# Appendix A. The Zubarev non-equilibrium statistical operator

## A.1 Premises and conventions

A system with a time-independent Hamiltonian $H$ occupies a volume $V$ with periodic boundaries. The Liouville operator $\mathcal L$ and the Heisenberg evolution of an operator $A$ are defined by

$$
i\mathcal L A=\frac{i}{\hbar}[H,A],\qquad A(s)=e^{i\mathcal Ls}A=e^{iHs/\hbar}Ae^{-iHs/\hbar}.
$$

A dot on an operator denotes $\partial_t+i\mathcal L$, where $\partial_t$ acts on explicit time dependence. The von Neumann equation reads $(\partial_t+i\mathcal L)\rho=0$. It generates a unitary transformation, so $\ln\rho$ obeys the same equation. The derivation rests on five premises.

1. **Relevant variables.** The macroscopic state is specified by the averages $a_m(\mathbf r,t)$ of Hermitian densities $P_m(\mathbf r)$, among them the energy density. They obey local conservation laws with Hermitian fluxes $\mathbf J_m$:
$$
\dot P_m(\mathbf r)=-\nabla\cdot\mathbf J_m(\mathbf r).\tag{A1}
$$

2. **Retarded source.** With $\rho_{\rm rel}$ the relevant ensemble constructed in Section A.2, the statistical operator obeys
$$
(\partial_t+i\mathcal L)\ln\rho=-\varepsilon\,(\ln\rho-\ln\rho_{\rm rel}),\qquad\varepsilon>0.\tag{A2}
$$
Both $e^{\varepsilon t}\ln\rho(t)$ and $e^{\varepsilon t}\ln\rho_{\rm rel}(t)$ vanish exponentially as $t\to-\infty$. Equation (A2) does not impose unit trace, so averages are defined by $\langle A\rangle=\mathrm{Tr}(\rho A)/\mathrm{Tr}\rho$.

3. **Self-consistency.** The parameters of $\rho_{\rm rel}$ are fixed at each time by
$$
\langle P_m(\mathbf r)\rangle=\langle P_m(\mathbf r)\rangle_{\rm rel}=a_m(\mathbf r,t).\tag{A3}
$$

4. **Weak disturbance.** From Section A.4 on, the state is expanded to first order about a translation-invariant grand canonical equilibrium $\rho_0$, which commutes with $H$.

5. **Regularity and order of limits.** The equilibrium correlation functions of densities and fluxes stay finite as $V\to\infty$ and are continuous at wave vector $\mathbf k=0$, where the static correlation matrix of the densities is invertible. The limits are taken in the order $V\to\infty$, $k\to0$, $\varepsilon\to0^+$, and they are assumed to exist.

## A.2 The relevant ensemble and the entropy operator

Introduce real fields $F_m(\mathbf r,t)$ conjugate to the densities and set

$$
\rho_{\rm rel}(t)=e^{-S(t)},\qquad S(t)=\Phi(t)+\sum_m\int d^3r\,F_m(\mathbf r,t)P_m(\mathbf r),\tag{A4}
$$

where $\Phi=\ln\mathrm{Tr}\exp(-\sum_m\int d^3r\,F_mP_m)$ normalises $\rho_{\rm rel}$. The dimensionless operator $S=-\ln\rho_{\rm rel}$ is the entropy operator.

For any normalised state $\rho'$ with the same averages $a_m$, Klein's inequality gives

$$
-\mathrm{Tr}\,\rho'\ln\rho'\le-\mathrm{Tr}\,\rho'\ln\rho_{\rm rel}=\mathrm{Tr}\,\rho'S=\langle S\rangle_{\rm rel}.
$$

The last step holds because $S$ is linear in the $P_m$. Thus $\rho_{\rm rel}$ maximises the entropy at given $a_m$, and we define the thermodynamic entropy as this maximum:

$$
\mathcal S=k_B\langle S\rangle_{\rm rel}=k_B\Big(\Phi+\sum_m\int d^3r\,F_ma_m\Big).
$$

Variations of an operator exponential follow from Duhamel's formula,

$$
\delta e^{B}=\int_0^1du\;e^{uB}\,\delta B\,e^{(1-u)B}.\tag{A5}
$$

Under a trace the two exponentials combine, whether or not the $P_m$ commute. Hence $\delta\Phi=-\sum_m\int d^3r\,a_m\,\delta F_m$. The terms in $\delta F_m$ then cancel in the variation of $\mathcal S$, leaving

$$
\delta\mathcal S=k_B\sum_m\int d^3r\,F_m\,\delta a_m.\tag{A6}
$$

Now apply $\partial_t+i\mathcal L$ to (A4). The time derivative of $\Phi$ follows from its variation. The term containing $\dot P_m$ is rewritten with (A1) and integrated by parts, with no surface term because the boundaries are periodic. The result is

$$
\dot S(t)=\sum_m\int d^3r\,\big[(P_m-a_m)\,\partial_tF_m+\mathbf X_m\cdot\mathbf J_m\big],\qquad\mathbf X_m=\nabla F_m.\tag{A7}
$$

The gradients $\mathbf X_m$ are the thermodynamic forces.

## A.3 The retarded solution

Write $S(t,s)=e^{i\mathcal Ls}S(t)$. The first argument is the time at which the fields are evaluated, and the second is the Heisenberg time. The same convention applies to $\dot S(t,s)$.

Since $\ln\rho_{\rm rel}=-S$, multiplying (A2) by the integrating factor $e^{(\varepsilon+i\mathcal L)t'}$ gives

$$
\frac{d}{dt'}\Big[e^{(\varepsilon+i\mathcal L)t'}\ln\rho(t')\Big]=-\varepsilon\,e^{(\varepsilon+i\mathcal L)t'}S(t').
$$

Integrate over $t'$ from $-\infty$ to $t$. The lower limit contributes nothing, by premise 2 and the unitarity of the evolution. Applying $e^{-(\varepsilon+i\mathcal L)t}$ and substituting $t'=t+s$ yields

$$
\ln\rho(t)=-\varepsilon\int_{-\infty}^0ds\,e^{\varepsilon s}\,S(t+s,s).\tag{A8}
$$

A homogeneous solution of (A2) has the form $e^{-(\varepsilon+i\mathcal L)t}B$ and violates the condition at $t\to-\infty$ unless $B=0$. The solution (A8) is therefore unique for given fields.

By the chain rule, $dS(t+s,s)/ds=\dot S(t+s,s)$. Use $\varepsilon e^{\varepsilon s}=d(e^{\varepsilon s})/ds$ in (A8) and integrate by parts. The boundary term is $-S(t)$ at $s=0$ and vanishes at $s\to-\infty$, so

$$
\boxed{\;\rho(t)=\exp\Big[-S(t)+\int_{-\infty}^0ds\,e^{\varepsilon s}\,\dot S(t+s,s)\Big]\;}\tag{A9}
$$

This is Zubarev's non-equilibrium statistical operator. Its exponent is Hermitian, so $\rho$ is positive. No expansion in the forces has been made. In equilibrium the fields are uniform and constant, (A7) gives $\dot S=0$, and $\rho=\rho_{\rm rel}=\rho_0$.

## A.4 Linearisation

Let $\ln\rho=\ln\rho_0+Y$ with $Y$ small, and write $\Delta A=A-\mathrm{Tr}(\rho_0A)$. Equation (A5), together with the division by $\mathrm{Tr}\rho$, gives the first-order change $\delta\langle A^\dagger\rangle=(A|Y)$. Here the Kubo–Mori product is

$$
(A|B)=\int_0^1du\;\mathrm{Tr}\big[\rho_0^{1-u}\,\Delta A^\dagger\,\rho_0^{u}\,\Delta B\big].
$$

It is antilinear in its first argument and vanishes if either argument is a multiple of the identity. In a common eigenbasis of $H$ and $\rho_0$, with eigenvalues $E_\alpha$ and $\rho_\alpha>0$,

$$
(A|B)=\sum_{\alpha\gamma}w_{\alpha\gamma}\,(\Delta A)_{\alpha\gamma}^*(\Delta B)_{\alpha\gamma},\qquad w_{\alpha\gamma}=\int_0^1du\,\rho_\alpha^{1-u}\rho_\gamma^{u}.\tag{A10}
$$

The weights are positive and symmetric. The product is therefore a scalar product on fluctuations and obeys the Cauchy–Schwarz inequality. Heisenberg evolution multiplies a matrix element by $e^{i\omega_{\alpha\gamma}s}$, with $\omega_{\alpha\gamma}=(E_\alpha-E_\gamma)/\hbar$. These phases cancel in (A10), so that

$$
(A(s)|B(s))=(A|B),\qquad(\dot A|B)=-(A|\dot B).\tag{A11}
$$

The exponents of $\rho$ and $\rho_{\rm rel}$ differ by the integral in (A9). This integral is of first order, because $\partial_tF_m$ and $\mathbf X_m$ vanish in equilibrium. Subtracting the two linearised averages gives

$$
\langle A^\dagger\rangle-\langle A^\dagger\rangle_{\rm rel}=\int_{-\infty}^0ds\,e^{\varepsilon s}\,\big(A\,\big|\,\dot S(t+s,s)\big).\tag{A12}
$$

The problem is now linear and translation invariant, so different wave vectors decouple. Consider one mode,

$$
\delta F_m=V^{-1/2}f_m\,e^{i\mathbf k\cdot\mathbf r+zt}+\text{c.c.},\qquad\mathbf k\ne0,\quad\mathrm{Re}\,z\ge-\varepsilon/2,
$$

where the bound on $z$ ensures the decay required by premise 2. In the rest of this section and in the next, operators denote Fourier components,

$$
A=V^{-1/2}\int d^3r\,e^{i\mathbf k\cdot\mathbf r}A(\mathbf r).
$$

Forces and averages denote amplitudes, defined in the same way as $f_m$. The amplitude of the average of $A(\mathbf r)$ is then $e^{-zt}\langle A^\dagger\rangle$. Equations (A1) and (A7) become

$$
\dot P_m=i\mathbf k\cdot\mathbf J_m,\qquad\dot S=e^{zt}\sum_m\big(zf_mP_m+\mathbf X_m\cdot\mathbf J_m\big),\qquad\mathbf X_m=i\mathbf kf_m.
$$

Next split each flux into a part along the densities and an orthogonal remainder:

$$
\mathbf J_m=\sum_lP_l\,\mathbf W_{lm}+\mathbf I_m,\qquad\mathbf W_{lm}=\sum_n(\chi^{-1})_{ln}(P_n|\mathbf J_m),\tag{A13}
$$

with $\chi_{mn}=(P_m|P_n)$. By construction $(P_l|\mathbf I_m)=0$. The $\mathbf I_m$ are called the subtracted fluxes. In terms of them,

$$
\dot S=e^{zt}\sum_m\big(g_mP_m+\mathbf X_m\cdot\mathbf I_m\big),\qquad g_l=zf_l+\sum_m\mathbf W_{lm}\cdot\mathbf X_m.\tag{A14}
$$

## A.5 Self-consistency and the flux law

Define

$$
K_{AB}=\int_{-\infty}^0ds\,e^{\zeta s}\,(A|B(s)),\qquad\zeta=\varepsilon+z,
$$

and use matrix notation for the labels $m$ and the Cartesian indices. Insert (A14) into (A12) and take $A=P_m$. The left side vanishes by (A3), so self-consistency requires

$$
K_{PP}\,g+K_{PI}\,X=0.\tag{A15}
$$

The irreversible flux is defined as $\mathbf j_m=\langle\mathbf J_m\rangle-\langle\mathbf J_m\rangle_{\rm rel}$. Taking $A=\mathbf J_m$ in (A12) gives

$$
j=K_{JP}\,g+K_{JI}\,X=K_{IP}\,g+K_{II}\,X.
$$

The second form follows because $J-I$ is a combination of densities, whose contribution vanishes by (A15). Eliminating $g$ leaves

$$
j=\big(K_{II}-K_{IP}K_{PP}^{-1}K_{PI}\big)X.\tag{A16}
$$

To order the terms in $k$, integrate the definition of $K_{AB}$ by parts and use (A11):

$$
\zeta K_{AB}=(A|B)-K_{A\dot B}=(A|B)+K_{\dot AB}.
$$

With $\dot P=i\mathbf k\cdot\mathbf J$, $(P|I)=0$ and antilinearity in the first argument, this gives

$$
\zeta K_{PP}=\chi-i\mathbf k\cdot K_{JP},\qquad\zeta K_{PI}=-i\mathbf k\cdot K_{JI},\qquad\zeta K_{IP}=-iK_{IJ}\cdot\mathbf k.\tag{A17}
$$

The Cauchy–Schwarz inequality and $\mathrm{Re}\,\zeta\ge\varepsilon/2$ bound each matrix element:

$$
|K_{AB}|\le\frac{2}{\varepsilon}\sqrt{(A|A)(B|B)}.
$$

At fixed $\varepsilon$ and small $k$, therefore, $\zeta K_{PP}$ tends to $\chi$ and is invertible, while $\zeta K_{PI}$ and $\zeta K_{IP}$ are $O(k)$. Two consequences follow. First, the second term in the bracket of (A16) is $O(k^2)$. Second, (A15) gives $g=O(k^2)f$, so that (A14) requires $z=O(k)$ and $\zeta\to\varepsilon$ as $k\to0$.

To leading order in $k$ the bracket in (A16) is thus $K_{II}$ evaluated at $\zeta=\varepsilon$. Substituting $s\to-s$ and using (A11) gives

$$
\boxed{\;\mathbf j_m=\sum_nL_{mn}\mathbf X_n,\qquad L_{mn}=\lim_{\varepsilon\to0^+}\lim_{k\to0}\lim_{V\to\infty}\int_0^\infty ds\,e^{-\varepsilon s}\,(\mathbf I_m(s)|\mathbf I_n)\;}\tag{A18}
$$

Each $L_{mn}$ is a Cartesian tensor with one index from each flux. It depends on neither $\mathbf k$ nor $z$, so superposing modes turns (A18) into a local relation between $\mathbf j_m(\mathbf r,t)$ and $\mathbf X_n(\mathbf r,t)$. It holds under premises 1–5, to first order in the disturbance and to leading order in the gradients.

The source in (A2) leaves the conservation laws for the averages intact at this order. To see this, multiply (A15) by $\zeta$ and use (A17), which gives $\chi g=i\mathbf k\cdot\mathbf j$. The linearised relevant ensemble has

$$
\delta a=-\chi f,\qquad\langle\mathbf J\rangle_{\rm rel}=-(\mathbf J|P)f.\tag{A19}
$$

Equation (A11) implies $(P|\mathbf J)\cdot\mathbf k=\mathbf k\cdot(\mathbf J|P)$, so the definition of $g$ reads $\chi g=-z\,\delta a-i\mathbf k\cdot\langle\mathbf J\rangle_{\rm rel}$. Equating the two expressions for $\chi g$ yields $z\,\delta a+i\mathbf k\cdot\langle\mathbf J\rangle=0$. In real space this is

$$
\partial_ta_m=-\nabla\cdot\langle\mathbf J_m\rangle.\tag{A20}
$$

## A.6 Entropy production

The entropy production is defined as the rate at which the balance equations (A20) change $\mathcal S$. From (A6) and an integration by parts,

$$
\frac{d\mathcal S}{dt}=k_B\sum_m\int d^3r\,\mathbf X_m\cdot\langle\mathbf J_m\rangle.
$$

The relevant part of the fluxes drops out of this integral. Indeed $\sum_m\int d^3r\,\mathbf X_m\cdot\mathbf J_m=i\mathcal LS$, and $\mathrm{Tr}(e^{-S}[H,S])=0$ by the cyclic property of the trace. Hence $d\mathcal S/dt=\int d^3r\,\sigma$, with

$$
\sigma=k_B\sum_m\mathbf X_m\cdot\mathbf j_m=k_B\sum_{mn}\mathbf X_m\cdot L_{mn}\mathbf X_n.\tag{A21}
$$

The coefficients $L_{mn}$ are real. Hermitian conjugation turns a Fourier component at $\mathbf k$ into the one at $-\mathbf k$, and (A10) gives $(A^\dagger|B^\dagger)=(A|B)^*$. The correlation functions at $\pm\mathbf k$ are thus complex conjugates, and by continuity their common limit at $\mathbf k=0$ is real.

To find the sign of $\sigma$, take arbitrary real vectors $\mathbf X_m$ and form $A=\sum_m\mathbf X_m\cdot\mathbf I_m$. Inserting the phases $e^{i\omega_{\alpha\gamma}s}$ in (A10) and integrating over $s$ gives

$$
\mathrm{Re}\int_0^\infty ds\,e^{-\varepsilon s}(A(s)|A)=\sum_{\alpha\gamma}w_{\alpha\gamma}\,|(\Delta A)_{\alpha\gamma}|^2\,\frac{\varepsilon}{\varepsilon^2+\omega_{\alpha\gamma}^2}\ge0.\tag{A22}
$$

Each term is non-negative because $\varepsilon>0$. The inequality holds for every $V$, $\mathbf k$ and $\varepsilon$, and so survives the limits in (A18), in which the left side becomes $\sigma/k_B$. Therefore

$$
\boxed{\;\sigma\ge0\;}
$$

## A.7 Shear viscosity and thermal conductivity

Take a Galilean-invariant fluid of one species with particle mass $M$. Its equilibrium state is at rest, isotropic and symmetric under inversion, with number density $n_0$. The relevant densities are those of energy $e$, momentum $\boldsymbol\pi$ and particle number $N$.

In a frame moving with the local velocity $\mathbf v$ the energy density is $e-\mathbf v\cdot\boldsymbol\pi+\tfrac12Mv^2N$. Local equilibrium at inverse temperature $\beta=1/k_BT$ and chemical potential $\mu$ therefore corresponds to

$$
F_e=\beta,\qquad F_{\pi_i}=-\beta v_i,\qquad F_N=-\beta\big(\mu-\tfrac12Mv^2\big).
$$

To first order the forces conjugate to energy and momentum are

$$
\mathbf X_e=-\frac{\nabla T}{k_BT^2},\qquad\mathbf X_{\pi_i}=-\beta\,\nabla v_i.
$$

The particle flux $\boldsymbol\pi/M$ is itself a relevant density. Its subtracted flux vanishes, and $\nabla F_N$ drops out of (A18).

At $k\to0$ isotropy leaves the energy flux $\mathbf J_e$ with a projection on $\boldsymbol\pi$ and none on the scalar densities. By (A13) and (A19), the coefficient is the ratio of energy flux to momentum density in an equilibrium state in slow uniform motion. A Galilean transformation gives these as $n_0h\mathbf v$ and $n_0M\mathbf v$, where $h$ is the enthalpy per particle. Thus

$$
\mathbf I_e=\mathbf J_e-\frac hM\,\boldsymbol\pi.\tag{A23}
$$

The flux $\Pi_{xy}$ of $x$-momentum along $y$ has no projection on a scalar or a vector, so it needs no subtraction. Inversion symmetry forbids a coupling between the energy flux and a velocity gradient. For a shear flow $v_x(y)$ in a temperature gradient, (A18) reduces to the laws of Newton and Fourier,

$$
j_{xy}=-\eta\,\partial_yv_x,\qquad\mathbf j_e=-\kappa\,\nabla T,
$$

with

$$
\eta=\frac1{k_BT}\int_0^\infty ds\,e^{-\varepsilon s}(\Pi_{xy}(s)|\Pi_{xy}),\qquad\kappa=\frac1{k_BT^2}\int_0^\infty ds\,e^{-\varepsilon s}(I_e^x(s)|I_e^x).\tag{A24}
$$

The limits of premise 5 are understood, and the factor $1/V$ is contained in the normalisation of the Fourier components. Both coefficients are non-negative by (A22), and (A21) becomes

$$
\sigma=\frac{\eta}{T}\,(\partial_yv_x)^2+\frac{\kappa}{T^2}\,|\nabla T|^2.\tag{A25}
$$

## A.8 Numerical illustration: a process gas above a wafer

Consider a model of a classical monatomic process gas flowing over a heated wafer. The model makes two assumptions. First, the fluxes are carried by the free motion of the atoms, and equal-time averages are those of an ideal gas, with pressure $p=n_0k_BT$ and $h=\tfrac52k_BT$. Second, the two correlation functions in (A24) decay as $e^{-s/\tau_\eta}$ and $e^{-s/\tau_\kappa}$.

With atomic velocities $\mathbf c_i$, the fluxes at $k\to0$ are

$$
\Pi_{xy}=V^{-1/2}\sum_iMc_{ix}c_{iy},\qquad I_e^x=V^{-1/2}\sum_i\big(\tfrac12Mc_i^2-\tfrac52k_BT\big)c_{ix}.
$$

For commuting variables the Kubo–Mori product is the covariance. The atoms are independent and their number is Poisson distributed, so the variance of $V^{-1/2}\sum_ib(\mathbf c_i)$ is $n_0\langle b^2\rangle$ for any one-particle function $b$.

The scaled velocity $\boldsymbol\xi=\mathbf c\sqrt{M/k_BT}$ has the Maxwell moments $\langle\xi_x^2\xi_y^2\rangle=1$ and $\langle\xi^{2l}\rangle=(2l+1)!!$. Isotropy allows $\xi_x^2$ to be replaced by $\xi^2/3$ in the average for the heat flux. Hence

$$
(\Pi_{xy}|\Pi_{xy})=n_0(k_BT)^2,
$$

$$
(I_e^x|I_e^x)=\frac{n_0(k_BT)^3}{3M}\Big\langle\tfrac14\xi^6-\tfrac52\xi^4+\tfrac{25}4\xi^2\Big\rangle=\frac52\,\frac{n_0(k_BT)^3}{M}.
$$

The time integrals in (A24) then give, before the limit $\varepsilon\to0^+$,

$$
\eta(\varepsilon)=\frac{p\,\tau_\eta}{1+\varepsilon\tau_\eta},\qquad\kappa(\varepsilon)=\frac52\,\frac{k_Bp}{M}\,\frac{\tau_\kappa}{1+\varepsilon\tau_\kappa}.\tag{A26}
$$

Take $T$ = 300 K, $p$ = 1000 Pa and $M$ = 40 amu, the rounded mass of argon. The assumed relaxation times are $\tau_\eta$ = 20 ns and $\tau_\kappa$ = 30 ns, and the values that follow are those of the model.

| Memory time $1/\varepsilon$ | $\eta$ (Pa s) | $\kappa$ (W/(m K)) |
|---|---|---|
| 1000 ns | 1.96 × 10⁻⁵ | 0.0151 |
| $\infty$ | 2.00 × 10⁻⁵ | 0.0156 |

The finite limit of $\kappa$ depends on the subtraction (A23), which self-consistency imposed. At $k\to0$ the momentum is conserved, so it stays orthogonal to $\mathbf I_e$ and its correlation function keeps the value $n_0Mk_BT$. Using $J_e^x$ in place of $I_e^x$ in (A24) would therefore add

$$
\frac{1}{k_BT^2}\Big(\frac hM\Big)^2\frac{n_0Mk_BT}{\varepsilon}=\frac{25}{4}\,\frac{k_Bp}{M\varepsilon}
$$

to $\kappa$. This term equals 1.30 W/(m K) at the finite memory time of the table and diverges as $\varepsilon\to0^+$.

The subtracted flux $I_e^x$ and the full energy flux $J_e^x$ are compared in the figure through the $\kappa$ that each gives as a function of the memory time $1/\varepsilon$, at $T$ = 300 K, $p$ = 1000 Pa, $M$ = 40 amu and $\tau_\kappa$ = 30 ns. With $I_e^x$ the result (A26) levels off at 0.0156 W/(m K) once $1/\varepsilon\gg\tau_\kappa$. With $J_e^x$ there is no plateau, because the conserved momentum adds a term that grows in proportion to $1/\varepsilon$.

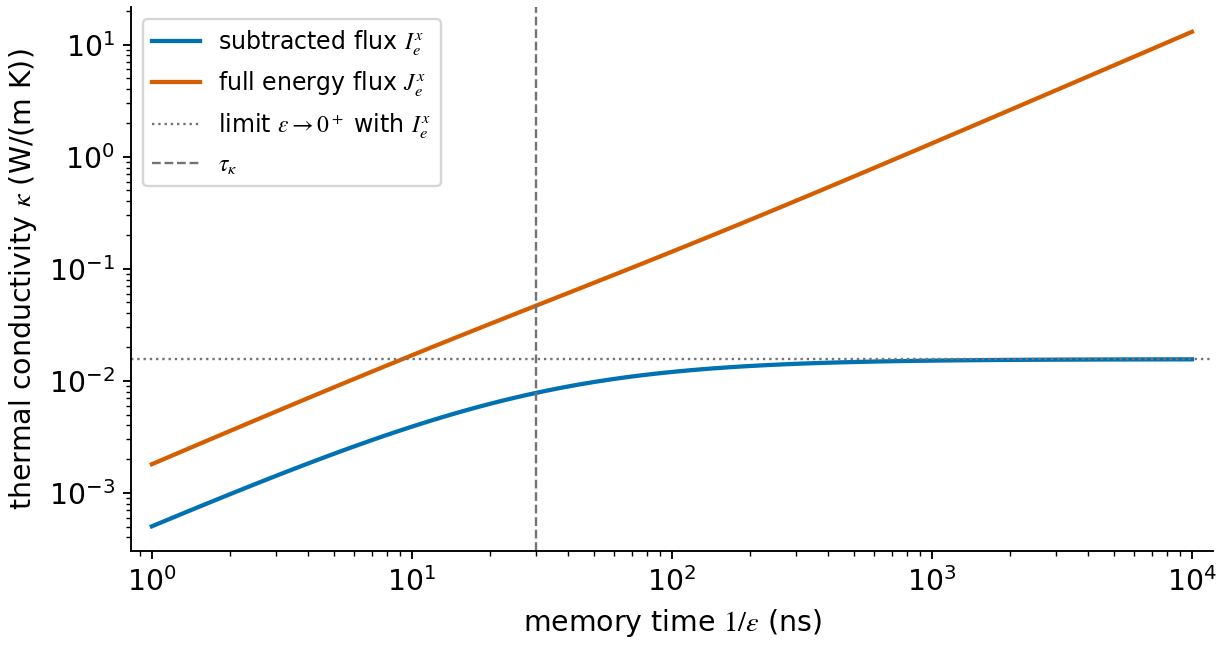

Finally, take a shear rate of 1000 s⁻¹ and a temperature gradient of 1000 K/m. With the limiting coefficients, the momentum flux has magnitude 0.0200 Pa and the heat flux has magnitude 15.6 W/m², each directed against its gradient. By (A25), viscous flow produces entropy at 0.0667 W/(m³ K) and heat conduction at 0.173 W/(m³ K). The total is $\sigma$ = 0.240 W/(m³ K).